\section*{Interaction scaling and plasmonic character}

\subsection*{Statement}

Consider $N$ electrons in a closed-shell ground state, in a medium of permittivity $\kappa$, with the Coulomb interaction $v=e^2/(4\pi\kappa|\mathbf r-\mathbf r'|)$ in SI units. Exchange and correlation are omitted from both the ground-state potential and the response kernel. An index $p$ labels a pair of one occupied and one empty spatial orbital, with transition energy $\varepsilon_p>0$ and pair density $\rho_p=\psi_{\rm occ}^*\psi_{\rm emp}$, taken to be real. The symbol $\omega$ denotes an excitation energy. With the coupling scaled by $0\le\lambda\le1$, the Casida equation for singlet excitations is
\begin{equation}\label{eq:casida}
\Omega F=\omega^2F,\qquad
\Omega(\lambda)=\varepsilon^2+4\lambda\,\varepsilon^{1/2}K\varepsilon^{1/2},\qquad F^TF=1,
\end{equation}
where $\varepsilon$ is the diagonal matrix of the $\varepsilon_p$ and $K_{pq}=\iint\rho_p(\mathbf r)\,v\,\rho_q(\mathbf r')\,d^3r\,d^3r'$. The orbitals and their energies are those of the ground state at full interaction, and they are held fixed while $\lambda$ varies.

\textbf{Slope.} Along each branch of the spectrum,
\begin{equation}\label{eq:slope}
\frac{d\omega^2}{d\lambda}=4F^T\varepsilon^{1/2}K\varepsilon^{1/2}F=4\omega U\ge0,
\end{equation}
where $U$ is the Coulomb self-energy of the transition density $n_1$:
\begin{equation}\label{eq:n1}
n_1=\sqrt{\frac{2}{\omega}}\sum_p\varepsilon_p^{1/2}F_p\,\rho_p,\qquad
U=\frac12\iint n_1(\mathbf r)\,v\,n_1(\mathbf r')\,d^3r\,d^3r'.
\end{equation}

\textbf{Criterion.} If $M$ pairs share one transition energy $\omega_{\rm sp}$ and $K$ has rank one, one branch, the plasmon, follows
\begin{equation}\label{eq:plasmon}
\omega^2=\omega_{\rm sp}^2+\lambda\,\omega_{\rm pl}^2,\qquad
\omega_{\rm pl}^2=4\sum_p\varepsilon_pK_{pp}.
\end{equation}
The other $M-1$ branches, the single-particle states, stay at $\omega_{\rm sp}$. If the transition energies are spread over an interval and $K$ still has rank one, the $M-1$ lower branches stay inside that interval for all $\lambda$.

\textbf{Effect of the slip.} Scaling the interaction in the ground state too adds to the slope at $\lambda=1$ the second term of Eq.~\eqref{eq:extra}, which describes the change of the ground state. In the box defined next, this term lowers the plasmon slope by more than $9/16$ of its value and gives the single-particle states a negative slope.

\subsection*{The gas in a box}

Electrons of mass $m$ occupy a box with hard walls at $z=0$ and $z=L$, periodic in $x$ and $y$ with side $a$ and area $A=a^2$. The gas is uniform in the plane. A density $n(z)$, together with its periodic images, produces the Hartree potential energy
\begin{equation}\label{eq:hartree}
v_H[n](z)=-\frac{e^2}{2\kappa}\int_0^L|z-z'|\,n(z')\,dz'
\end{equation}
up to a constant. A fixed positive background has the same profile as the ground-state density $n_0(z)$, so $v_{\rm ext}=-v_H[n_0]$. At full interaction the Kohn--Sham potential is therefore flat between the walls, and the orbitals are
\begin{equation}
\psi_{j\mathbf k}=\frac{e^{i\mathbf k\cdot\mathbf r_\parallel}}{\sqrt A}\,\varphi_j(z),\qquad
\varphi_j=\sqrt{\frac2L}\,\sin\frac{j\pi z}{L}.
\end{equation}
The orbital space of the model consists of the subbands $j=1$ and $j=2$. The electrons fill closed shells of $M=N/2$ wave vectors in the first subband, so $n_0=N\varphi_1^2/A$. The subband gap and a Coulomb energy set the two scales:
\begin{equation}
\Delta=\frac{3\pi^2\hbar^2}{2mL^2},\qquad g=\frac{Ne^2L}{4\pi^2\kappa A}.
\end{equation}

Translation symmetry in the plane decouples the $M$ transitions $(1,\mathbf k)\to(2,\mathbf k)$ from those that change $\mathbf k$. These $M$ transitions have the same energy $\Delta$ and the same pair density $\rho=\varphi_1\varphi_2/A$, so every element of $K$ has one value $K_0$. Define
\begin{equation}
Q(z)=\int_0^z\varphi_1\varphi_2\,dz'=\frac1\pi\left(\sin\frac{\pi z}{L}-\frac13\sin\frac{3\pi z}{L}\right),
\end{equation}
which vanishes at both walls. Integration by parts with Eq.~\eqref{eq:hartree} gives
\begin{equation}\label{eq:K0}
K_0=\frac{e^2}{\kappa A}\int_0^LQ^2\,dz=\frac{5e^2L}{9\pi^2\kappa A},\qquad MK_0=\frac{10}{9}\,g.
\end{equation}
Thus $K=K_0J$, where $J$ is the $M\times M$ matrix of ones. The vector $F=(1,\dots,1)^T/\sqrt M$ has eigenvalue $M$ under $J$ and is called the bright state (subscript $b$). The $M-1$ vectors orthogonal to it have $\sum_pF_p=0$ and eigenvalue zero, and are called dark states (subscript $d$).

The numbers refer to a model of a doped semiconductor layer with an assumed effective mass $m=0.2\,m_e$ and an assumed relative permittivity of 12. The box has $L=8$ nm and $a=30$ nm and holds $N=42$ electrons. Then $\Delta=88.1$ meV and $g=14.3$ meV.

\subsection*{A wrong attempt}

\textbf{The following argument is wrong, and so is its conclusion.} Its quantities carry a tilde.

Insert $\lambda$ wherever the electron--electron interaction appears, and solve the ground state anew for each $\lambda$ in the potential
\begin{equation}\label{eq:fault}
\tilde v_s=v_{\rm ext}+\lambda\,v_H[\tilde n_\lambda]\qquad\text{(faulty line)}.
\end{equation}
A potential that is even about the midplane cannot mix $\varphi_1$ with $\varphi_2$. Within the two subbands the self-consistent density is therefore $\tilde n_\lambda=n_0$, and $\tilde v_s=(\lambda-1)\,v_H[n_0]$. Equation~\eqref{eq:hartree} gives, up to a constant,
\begin{equation}
v_H[n_0]=-g\left[2\pi^2\left(\frac zL-\frac12\right)^2+\cos\frac{2\pi z}{L}\right],\qquad
\langle\varphi_j|v_H[n_0]|\varphi_j\rangle=-g\left[\frac{\pi^2}{6}-\frac1{j^2}-\frac{\delta_{j1}}{2}\right].
\end{equation}
The expectation value for $j=2$ lies $5g/4$ below that for $j=1$, so the gap becomes
\begin{equation}\label{eq:gap}
\tilde\Delta(\lambda)=\Delta+\frac54(1-\lambda)\,g.
\end{equation}
Putting this gap into Eq.~\eqref{eq:casida} and using Eq.~\eqref{eq:K0} yields
\begin{equation}\label{eq:wrongbranches}
\tilde\omega_b^2=\tilde\Delta^2+\frac{40}{9}\lambda g\tilde\Delta,\qquad
\tilde\omega_d^2=\tilde\Delta^2.
\end{equation}
The slopes $\tilde s=d\tilde\omega^2/d\lambda$ at $\lambda=1$ are
\begin{equation}\label{eq:wrongslopes}
\tilde s_b=\frac{35}{18}g\Delta-\frac{50}{9}g^2,\qquad
\tilde s_d=-\frac52g\Delta\qquad\text{(wrong)}.
\end{equation}
For $0<g/\Delta<4/5$ they satisfy $|\tilde s_b|<|\tilde s_d|$; here $\tilde s_b=1314\ \mathrm{meV}^2$ and $\tilde s_d=-3142\ \mathrm{meV}^2$. Ranking the branches by how strongly they respond to $\lambda$ leads to the \textbf{wrong conclusion} that the bright state, being the flattest, is the single-particle state, while the 20 dark states are collective.

\subsection*{The symptom}

The sign of $\tilde s_d$ gives the error away. Read through Eq.~\eqref{eq:slope}, it assigns to each dark state the self-energy
\begin{equation}
\tilde U_d=\frac{\tilde s_d}{4\Delta}=-\frac58\,g=-8.91\ \mathrm{meV}.
\end{equation}
A Coulomb self-energy is the energy of an electrostatic field and cannot be negative. Moreover, all pairs have the same $\rho$ and the dark states have $\sum_pF_p=0$, so their transition density vanishes at every point. A state that produces no field has been given a nonzero field energy.

The end point $\lambda=0$ supplies a second check. Without coupling, Eq.~\eqref{eq:casida} must return the Kohn--Sham gap of the system under study, $\Delta=88.1$ meV. Equation~\eqref{eq:wrongbranches} returns $\Delta+5g/4=106$ meV. A comparison of energies at $\lambda=1$ cannot expose the slip, because the two matrices coincide there.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:fault}. It turns $\lambda$ into a label for a family of different ground states, so that $\tilde\varepsilon$, and in general $\tilde K$, depend on $\lambda$. With a prime for the derivative at $\lambda=1$, the Hellmann--Feynman theorem applied to that family gives
\begin{equation}\label{eq:extra}
\tilde s=4F^T\varepsilon^{1/2}K\varepsilon^{1/2}F
+F^T\left[2\varepsilon\tilde\varepsilon'+4\left(\tilde\varepsilon^{1/2}\tilde K\tilde\varepsilon^{1/2}\right)'\right]F.
\end{equation}
The second term describes the change of the ground state and is not a self-energy of $n_1$. In the box, Eq.~\eqref{eq:gap} makes the bracket equal to $-\frac52g\Delta\,\mathbf 1-5gK_0J$, which is negative for every state. The mended line is
\begin{equation}\label{eq:mended}
v_s=v_{\rm ext}+v_H[n_0]\qquad\text{for every }\lambda,
\end{equation}
so that $\lambda$ multiplies the potential of the induced density and leaves the ground state unchanged.

\subsection*{The mended derivation}

With the orbitals of Eq.~\eqref{eq:mended}, a weak potential $\delta v$ oscillating at frequency $E/\hbar$ induces the density $\sum_pc_p\rho_p$. First-order perturbation theory gives
\begin{equation}
c_p=2\left(\frac1{E-\varepsilon_p}-\frac1{E+\varepsilon_p}\right)\int\rho_p\,\delta v\,d^3r
=\frac{4\varepsilon_p}{E^2-\varepsilon_p^2}\int\rho_p\,\delta v\,d^3r,
\end{equation}
where the factor 2 counts spin. The potential is the applied one plus $\lambda$ times the Hartree potential of the induced density. Hence $\int\rho_p\,\delta v\,d^3r=w_p+\lambda(Kc)_p$, with $w_p$ the matrix element of the applied potential. The substitution $c=\varepsilon^{1/2}y$ yields
\begin{equation}
\left(E^2-\Omega\right)y=4\varepsilon^{1/2}w,
\end{equation}
whose free oscillations obey Eq.~\eqref{eq:casida}. Expanding $y$ in the eigenvectors of $\Omega$ gives the density response function
\begin{equation}
\chi(\mathbf r,\mathbf r';E)=\sum_{\rm branches}\frac{2\omega\,n_1(\mathbf r)\,n_1(\mathbf r')}{E^2-\omega^2},
\end{equation}
which identifies $n_1$ of Eq.~\eqref{eq:n1} as the transition density.

The matrix $\Omega$ is real, symmetric and linear in $\lambda$, so by Rellich's theorem its eigenvalues and eigenvectors can be chosen differentiable, also at degeneracies. Differentiating $\omega^2=F^T\Omega F$ gives
\begin{equation}
\frac{d\omega^2}{d\lambda}=F^T\frac{d\Omega}{d\lambda}F+2\omega^2F^T\frac{dF}{d\lambda}
=4F^T\varepsilon^{1/2}K\varepsilon^{1/2}F,
\end{equation}
because $F^TF=1$ and both $\varepsilon$ and $K$ are fixed. Inserting $n_1$ into $U$ gives $\omega U=F^T\varepsilon^{1/2}K\varepsilon^{1/2}F$. Orthogonality of the orbitals makes $n_1$ neutral, and Poisson's equation with an integration by parts gives
\begin{equation}
U=\frac\kappa2\int|\boldsymbol{\mathcal E}|^2\,d^3r\ge0,
\end{equation}
where $\boldsymbol{\mathcal E}$ is the electric field of the charge density $-en_1$. The same argument applies to any real combination of pair densities, so $K$ is positive semidefinite, $\Omega$ is positive definite and $\omega>0$. This proves Eq.~\eqref{eq:slope}.

If $K$ has rank one, $4\varepsilon^{1/2}K\varepsilon^{1/2}$ has one nonzero eigenvalue, equal to its trace $\omega_{\rm pl}^2$. Let the transition energies lie between $\varepsilon_{\min}$ and $\varepsilon_{\max}$, and number the branches in ascending order. Weyl's inequalities for a sum of symmetric matrices then give
\begin{equation}
\varepsilon_{\min}^2\le\omega_M^2-\lambda\omega_{\rm pl}^2\le\varepsilon_{\max}^2,\qquad
\varepsilon_{\min}^2\le\omega_r^2\le\varepsilon_{\max}^2\quad(r<M).
\end{equation}
The lower branches are confined to the interval, and the top branch departs from a straight line by at most $\varepsilon_{\max}^2-\varepsilon_{\min}^2$. Setting $\varepsilon_{\min}=\varepsilon_{\max}=\omega_{\rm sp}$ proves Eq.~\eqref{eq:plasmon}.

In the box, $\omega_{\rm sp}=\Delta$ and $\omega_{\rm pl}^2=4\Delta MK_0$, so the correct branches and slopes are
\begin{equation}\label{eq:right}
\omega_b^2=\Delta^2+\lambda s_b,\qquad
s_b=\frac{40}{9}g\Delta=\frac53\,\frac{\hbar^2e^2}{\kappa m}\,\frac{N}{AL},\qquad
\omega_d^2=\Delta^2,\qquad s_d=0.
\end{equation}
The bright state is the plasmon. Its slope is proportional to the mean density $N/(AL)$: it grows linearly with $N$ in a fixed box and stays constant if $A$ grows in proportion to $N$. Its transition density is $n_1=\sqrt{N\Delta/\omega_b}\,\rho$. With $\langle\varphi_1|z|\varphi_2\rangle=-16L/(9\pi^2)$, its oscillator strength is
\begin{equation}
f_b=\frac{2m\omega_b}{\hbar^2}\left(\int z\,n_1\,d^3r\right)^2=\frac{256}{27\pi^2}\,N,
\end{equation}
which is 96.1\,\% of the Thomas--Reiche--Kuhn sum $N$ for every $\lambda$. At $\lambda=1$ the model plasmon lies at $\omega_b=116$ meV and has the self-energy $U=12.1$ meV.

The plasmon rises from $\Delta^2$ along a straight line while the dark states stay flat, as the plot of $\omega^2$ against $\lambda$ shows for $N=42$, $\Delta=88.1$ meV and $g=14.3$ meV. The wrong branches of Eq.~\eqref{eq:wrongbranches} start too high, at $(\Delta+5g/4)^2$, and meet the correct ones only at $\lambda=1$. They arrive there with the right energies but the wrong slopes: the bright state rises too slowly and the dark states fall.

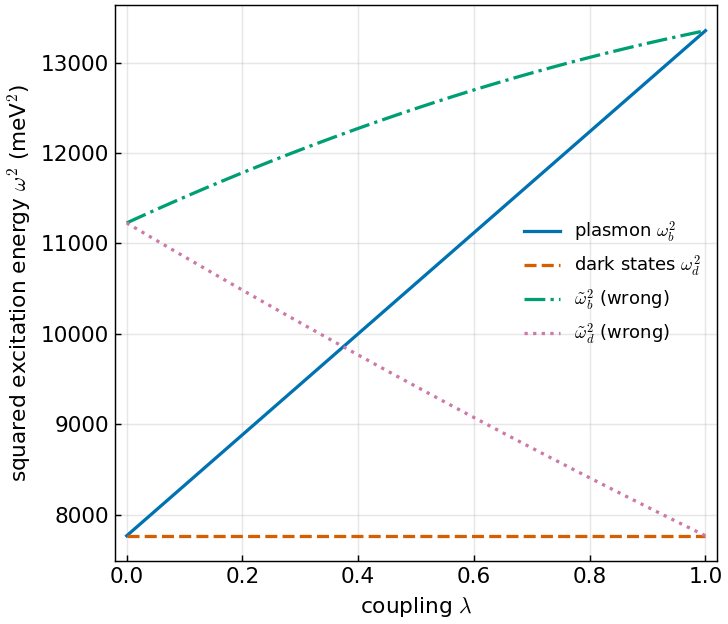

\subsection*{Size of the error}

Equations~\eqref{eq:wrongslopes} and \eqref{eq:right} give the relative error of the plasmon slope at $\lambda=1$, and the spurious slope of the single-particle states on the same scale:
\begin{equation}\label{eq:error}
\frac{\tilde s_b-s_b}{s_b}=-\frac9{16}-\frac54\,\frac g\Delta,\qquad
\frac{\tilde s_d}{s_b}=-\frac9{16}.
\end{equation}
The relative error survives at weak coupling, because the shift of the gap and the true slope are both of first order in $g$. Higher subbands would enter through off-diagonal elements of order $g$ and change the slopes at order $g^2$. The limit $-9/16$ for $g/\Delta\to0$ is therefore independent of the restriction to two subbands, whereas the term in $g/\Delta$ belongs to the two-subband model.

The table evaluates the model in the same box for three closed shells, $|\mathbf k|^2\le\nu(2\pi/a)^2$ with $\nu=1$, 5 and 10. The largest occupied in-plane kinetic energy is 83.6 meV. It lies below $\Delta\le\tilde\Delta$, so the second subband is empty in each case. Slopes are in $\mathrm{meV}^2$.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$N$ & $g/\Delta$ & $s_b$ & $\tilde s_b$ (wrong) & $\tilde s_d$ (wrong) & error of $\tilde s_b$ (\%)\\
\hline
$10$ & $0.039$ & $1330$ & $518$ & $-748$ & $-61.1$\\
$42$ & $0.162$ & $5586$ & $1314$ & $-3142$ & $-76.5$\\
$74$ & $0.285$ & $9841$ & $799$ & $-5536$ & $-91.9$\\
\hline
\end{tabular}
\end{center}

In the two-subband model at fixed $\Delta$, the wrong slope $\tilde s_b$ has a maximum at $g/\Delta=7/40$, and it falls between the last two rows while $s_b$ rises. Subtracting the drift of the dark states does not restore the correct value, since $\tilde s_b-\tilde s_d=s_b\,[1-5g/(4\Delta)]$. For $N=42$ this difference still falls short of the plasmon slope by 20.2\,\%.